# Hill's formula for the rate of logarithmic strain

**Model system.** An aluminium bar, taken as the blank for a sputtering target of wiring metal, is pressed through a die whose two channels meet at 90°. The questions: how fast does its logarithmic strain grow, and how does that rate differ from the stretching rate?

## 1. Conventions

- $F$ maps reference line elements to current ones; $\det F>0$; $F$ is differentiable in time $t$. A dot is the time derivative at a fixed material point.
- Polar decomposition: $F=RU$, with $R$ a rotation and $U$ symmetric positive definite.
- $U$ has principal stretches $\lambda_i$ and orthonormal axes $N_i$.
- Velocity gradient $L=\dot F F^{-1}$; stretching rate $D=\tfrac12(L+L^T)$.
- Rotated stretching rate $D'=R^TDR$.
- Strains: $C=F^TF=U^2$, $E=\tfrac12(C-I)$, $H=\ln U$.
- $\dot H_{ij}$ means $N_i\cdot\dot H N_j$: differentiate the tensor first, then project on the current axes. The same projection defines $D'_{ij}$ and $\dot E_{ij}$.

## 2. General statement

**Step 1: rate of $C$.** From $\dot F=LF$,

$$\dot C=F^T(L^T+L)F=2F^TDF,\qquad \dot E=F^TDF .$$

Insert $F=RU$:

$$\dot C=2\,U D' U,\qquad \dot C_{ij}=2\lambda_i\lambda_j D'_{ij}.$$

**Step 2: rate of an exponential.** Since $C=e^{2H}$, consider $e^{2sH}$ with a parameter $s$. The product rule gives

$$\frac{\partial}{\partial s}\left(e^{-2sH}\,\frac{\partial}{\partial t}e^{2sH}\right)=e^{-2sH}\,2\dot H\,e^{2sH}.$$

Integrate from $s=0$ to $s=1$:

$$C^{-1}\dot C=2\int_0^1 e^{-2sH}\,\dot H\,e^{2sH}\,ds .$$

**Step 3: project.** Let $x=\ln(\lambda_i/\lambda_j)$. Then

$$\dot C_{ij}=2\lambda_i^2\,\dot H_{ij}\int_0^1e^{-2sx}ds=2\lambda_i\lambda_j\,\frac{\sinh x}{x}\,\dot H_{ij}.$$

**Result.** Equate with step 1:

$$\boxed{\;\dot H_{ii}=D'_{ii},\qquad \dot H_{ij}=\frac{x}{\sinh x}\,D'_{ij}=\frac{2\lambda_i\lambda_j\ln(\lambda_i/\lambda_j)}{\lambda_i^2-\lambda_j^2}\,D'_{ij}\;}$$

For $\lambda_i=\lambda_j$ the integral in step 3 equals 1, so the factor is 1. The derivation did not differentiate the axes $N_i$, so equal stretches need no separate treatment.

**Size of the factor.** Because

$$\frac{\sinh x}{x}=\int_0^1\cosh(xu)\,du ,$$

the factor $x/\sinh x$ lies between 0 and 1 and falls as $|x|$ grows. For small $x$,

$$\frac{x}{\sinh x}=1-\frac{x^2}{6}+O(x^4).$$

The correction $x^2/6$ is thus relative to the off-diagonal component $D'_{ij}$. The diagonal components have no correction.

## 3. Smallest model: two stretches, one shear

A diagonal $D'$ would hide the factor. At least two unequal stretches and one off-diagonal component are needed. Simple shear supplies both.

**Premises for the die.** Steady plane flow at constant volume; channels of equal width; all deformation in a flat layer along the plane that bisects the corner; uniform velocity gradient in the layer.

Let $a$ and $b$ be the unit vectors of the entry and exit flow, $a\cdot b=0$. Equal widths and constant volume give the same speed $v$ in both channels. Take

$$e_1=\frac{b-a}{\sqrt2},\qquad e_2=\frac{a+b}{\sqrt2},$$

with $e_2$ normal to the layer.

- Velocity along $e_2$: $v/\sqrt2$ on both sides.
- Velocity along $e_1$: from $-v/\sqrt2$ to $+v/\sqrt2$.
- Layer thickness $w$: shear rate $\dot\gamma=\sqrt2\,v/w$.
- Transit time: $\sqrt2\,w/v$.

The product of the last two is the total shear, $\gamma=2$. It does not depend on $v$ or $w$.

In the layer $L=\dot\gamma\,e_1\otimes e_2$, and $F=I$ at entry. Since $L^2=0$,

$$F=\begin{pmatrix}1&\gamma\\0&1\end{pmatrix},\qquad D=\frac{\dot\gamma}{2}\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

The third direction has stretch 1 and no part in $D$, so the $2\times2$ block carries the whole problem. No elastic or thermal constant of aluminium enters.

## 4. Closed-form solution

**Stretches.** $\det C=1$ and $\operatorname{tr}C=2+\gamma^2$. Hence $\lambda_1=e^{\eta}$, $\lambda_2=e^{-\eta}$ with

$$\gamma=2\sinh\eta .$$

**Axes.** $N_1=(\cos\theta,\sin\theta)$ and $N_2=(-\sin\theta,\cos\theta)$, where $\tan\theta=e^{\eta}$. It follows that $\cos2\theta=-\tanh\eta$ and $\sin2\theta=1/\cosh\eta$.

**Logarithmic strain on the fixed axes $e_1,e_2$.**

$$H=\eta\begin{pmatrix}-\tanh\eta&1/\cosh\eta\\1/\cosh\eta&\tanh\eta\end{pmatrix}.$$

**Its rate, found directly.** Differentiating $\gamma=2\sinh\eta$ and $\tan\theta=e^\eta$ gives

$$\dot\eta=\frac{\dot\gamma}{2\cosh\eta},\qquad \dot\theta=\frac{\dot\eta}{2\cosh\eta}.$$

Write $H=\eta(N_1\otimes N_1-N_2\otimes N_2)$ and use $\dot N_1=\dot\theta N_2$, $\dot N_2=-\dot\theta N_1$:

$$\dot H_{11}=-\dot H_{22}=\dot\eta=\frac{\dot\gamma}{2\cosh\eta},\qquad \dot H_{12}=2\eta\,\dot\theta=\frac{\eta\,\dot\gamma}{2\cosh^2\eta}.$$

The diagonal part comes from changing stretches, the off-diagonal part from turning axes.

**Stretching rate.** The rotated axes are $RN_i=FN_i/\lambda_i$:

$$RN_1=(\sin\theta,\cos\theta),\qquad RN_2=(-\cos\theta,\sin\theta).$$

Projecting $D$ on them,

$$D'_{11}=-D'_{22}=\frac{\dot\gamma}{2\cosh\eta},\qquad D'_{12}=\frac{\dot\gamma}{2}\tanh\eta .$$

## 5. Comparison with the general statement

Diagonal: $\dot H_{11}=D'_{11}$ and $\dot H_{22}=D'_{22}$, as required.

Off-diagonal: the direct solution gives

$$\frac{\dot H_{12}}{D'_{12}}=\frac{\eta}{\sinh\eta\cosh\eta}=\frac{2\eta}{\sinh2\eta}.$$

Here $x=\ln(\lambda_1/\lambda_2)=2\eta$. This is $x/\sinh x$, so model and general formula agree at every $\gamma>0$.

The off-diagonal rate $\dot H_{12}$ peaks at $\gamma=$ 1.7 and then falls, while $D'_{12}$ keeps rising. The plot shows both against the shear $\gamma$, together with the common diagonal component, all in the axes of $U$ and divided by the constant shear rate $\dot\gamma$. The vertical line marks the exit of the die's layer, $\gamma=2$; the curves beyond it continue the same simple shear.

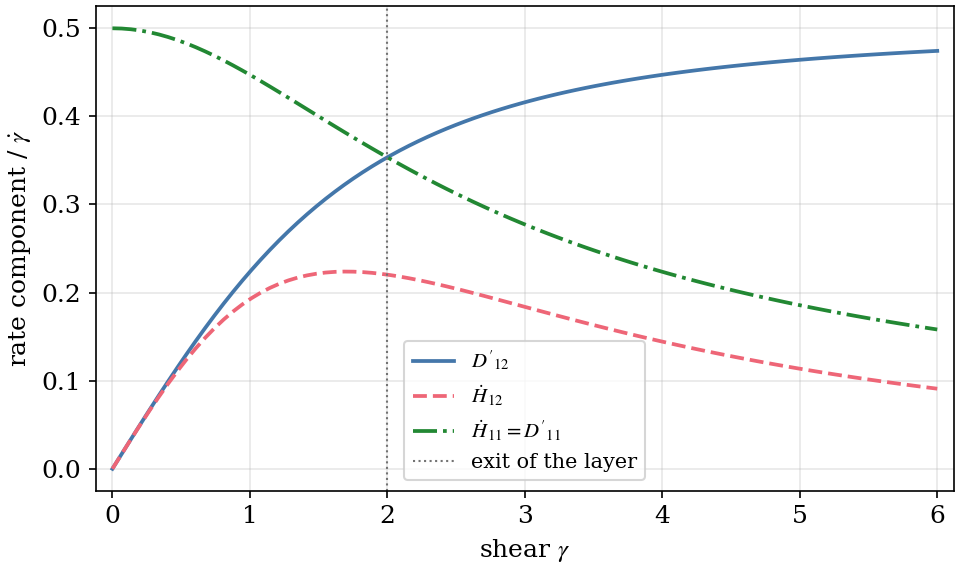

**Tensor norm.** With $\|A\|^2=\sum_{ij}A_{ij}^2$, the model has $\|D'\|=\dot\gamma/\sqrt2$ and

$$q=\frac{\|\dot H-D'\|}{\|D'\|}=\tanh\eta\left(1-\frac{2\eta}{\sinh2\eta}\right).$$

For small shear $q=\gamma^3/12$ to leading order. The component correction is of second order, but $D'_{12}$ itself starts at first order in $\gamma$, which leaves third order for the tensor.

**Green strain rate.** From step 1, $\dot E_{11}=\lambda_1^2D'_{11}$. Hence $\dot E_{11}/\dot H_{11}=e^{2\eta}$: the two strain measures give different rates for the same motion.

## 6. Numbers

Assumed: speed $v=$ 2 mm/s and layer thickness $w=$ 2 mm. Then $\dot\gamma=$ 1.41 s⁻¹ and the transit takes 1.41 s.

At the exit of the layer, $\gamma=2$:

- $\eta=\operatorname{arsinh}1=$ 0.881; stretches 2.41 and 0.414.
- Angle of $N_1$ from $e_1$: $\theta=$ 67.5°.
- $\dot H_{11}=D'_{11}=$ 0.500 s⁻¹.
- $D'_{12}=$ 0.500 s⁻¹, but $\dot H_{12}=$ 0.312 s⁻¹.
- Ratio $\dot H_{12}/D'_{12}=$ 0.623; Hill factor $x/\sinh x=$ 0.623.
- $\dot E_{11}/\dot H_{11}=$ 5.83.

Inside the layer $\gamma$ grows in proportion to the distance crossed:

| $\gamma$ | $x$ | $x/\sinh x$ | $1-x^2/6$ | $q$ |
|---|---|---|---|---|
| 0.5 | 0.4949 | 0.9603 | 0.9592 | 0.0096 |
| 1 | 0.9624 | 0.8608 | 0.8456 | 0.0622 |
| 2 | 1.7627 | 0.6232 | 0.4821 | 0.2664 |

In all three rows the quadratic form lies below the full factor. At the exit the gap exceeds one tenth.

## 7. Consequence: integrating $D'$ does not give $\ln U$

Define $P=\int D'\,dt$, with components on the fixed axes $e_1,e_2$. In the model $R$ turns the material clockwise by $\omega$, where $\tan\omega=\gamma/2$:

$$R=\begin{pmatrix}\cos\omega&\sin\omega\\-\sin\omega&\cos\omega\end{pmatrix},\qquad D'=\frac{\dot\gamma}{2}\begin{pmatrix}-\sin2\omega&\cos2\omega\\\cos2\omega&\sin2\omega\end{pmatrix}.$$

Integrating over $\gamma$ from the undeformed state,

$$P_{11}=-P_{22}=-\ln\left(1+\frac{\gamma^2}{4}\right),\qquad P_{12}=2\arctan\frac{\gamma}{2}-\frac{\gamma}{2}.$$

At $\gamma=2$, on the same axes:

| | $11$ component | $12$ component | positive principal value |
|---|---|---|---|
| $P$ | −0.693 | 0.571 | 0.898 |
| $\ln U$ | −0.623 | 0.623 | 0.881 |

The components differ, and the principal value of $P$ exceeds $\eta$. To recover $\ln U$ from the stretching rate, multiply each off-diagonal $D'_{ij}$ by $x/\sinh x$ in the current axes of $U$, return to fixed axes, and then integrate.

## 8. Summary

- $\dot E=F^TDF$ and $\dot C=2UD'U$ for any differentiable $F$ with $\det F>0$.
- In the axes of $U$: $\dot H_{ii}=D'_{ii}$ and $\dot H_{ij}=(x/\sinh x)D'_{ij}$, with $x=\ln(\lambda_i/\lambda_j)$.
- Simple shear: $x=2\eta$ with $\gamma=2\sinh\eta$, and the factor is $2\eta/\sinh2\eta$.
- The right-angled die under the premises of section 3: $\gamma=2$, and the off-diagonal rate is 0.623 times $D'_{12}$ at the exit.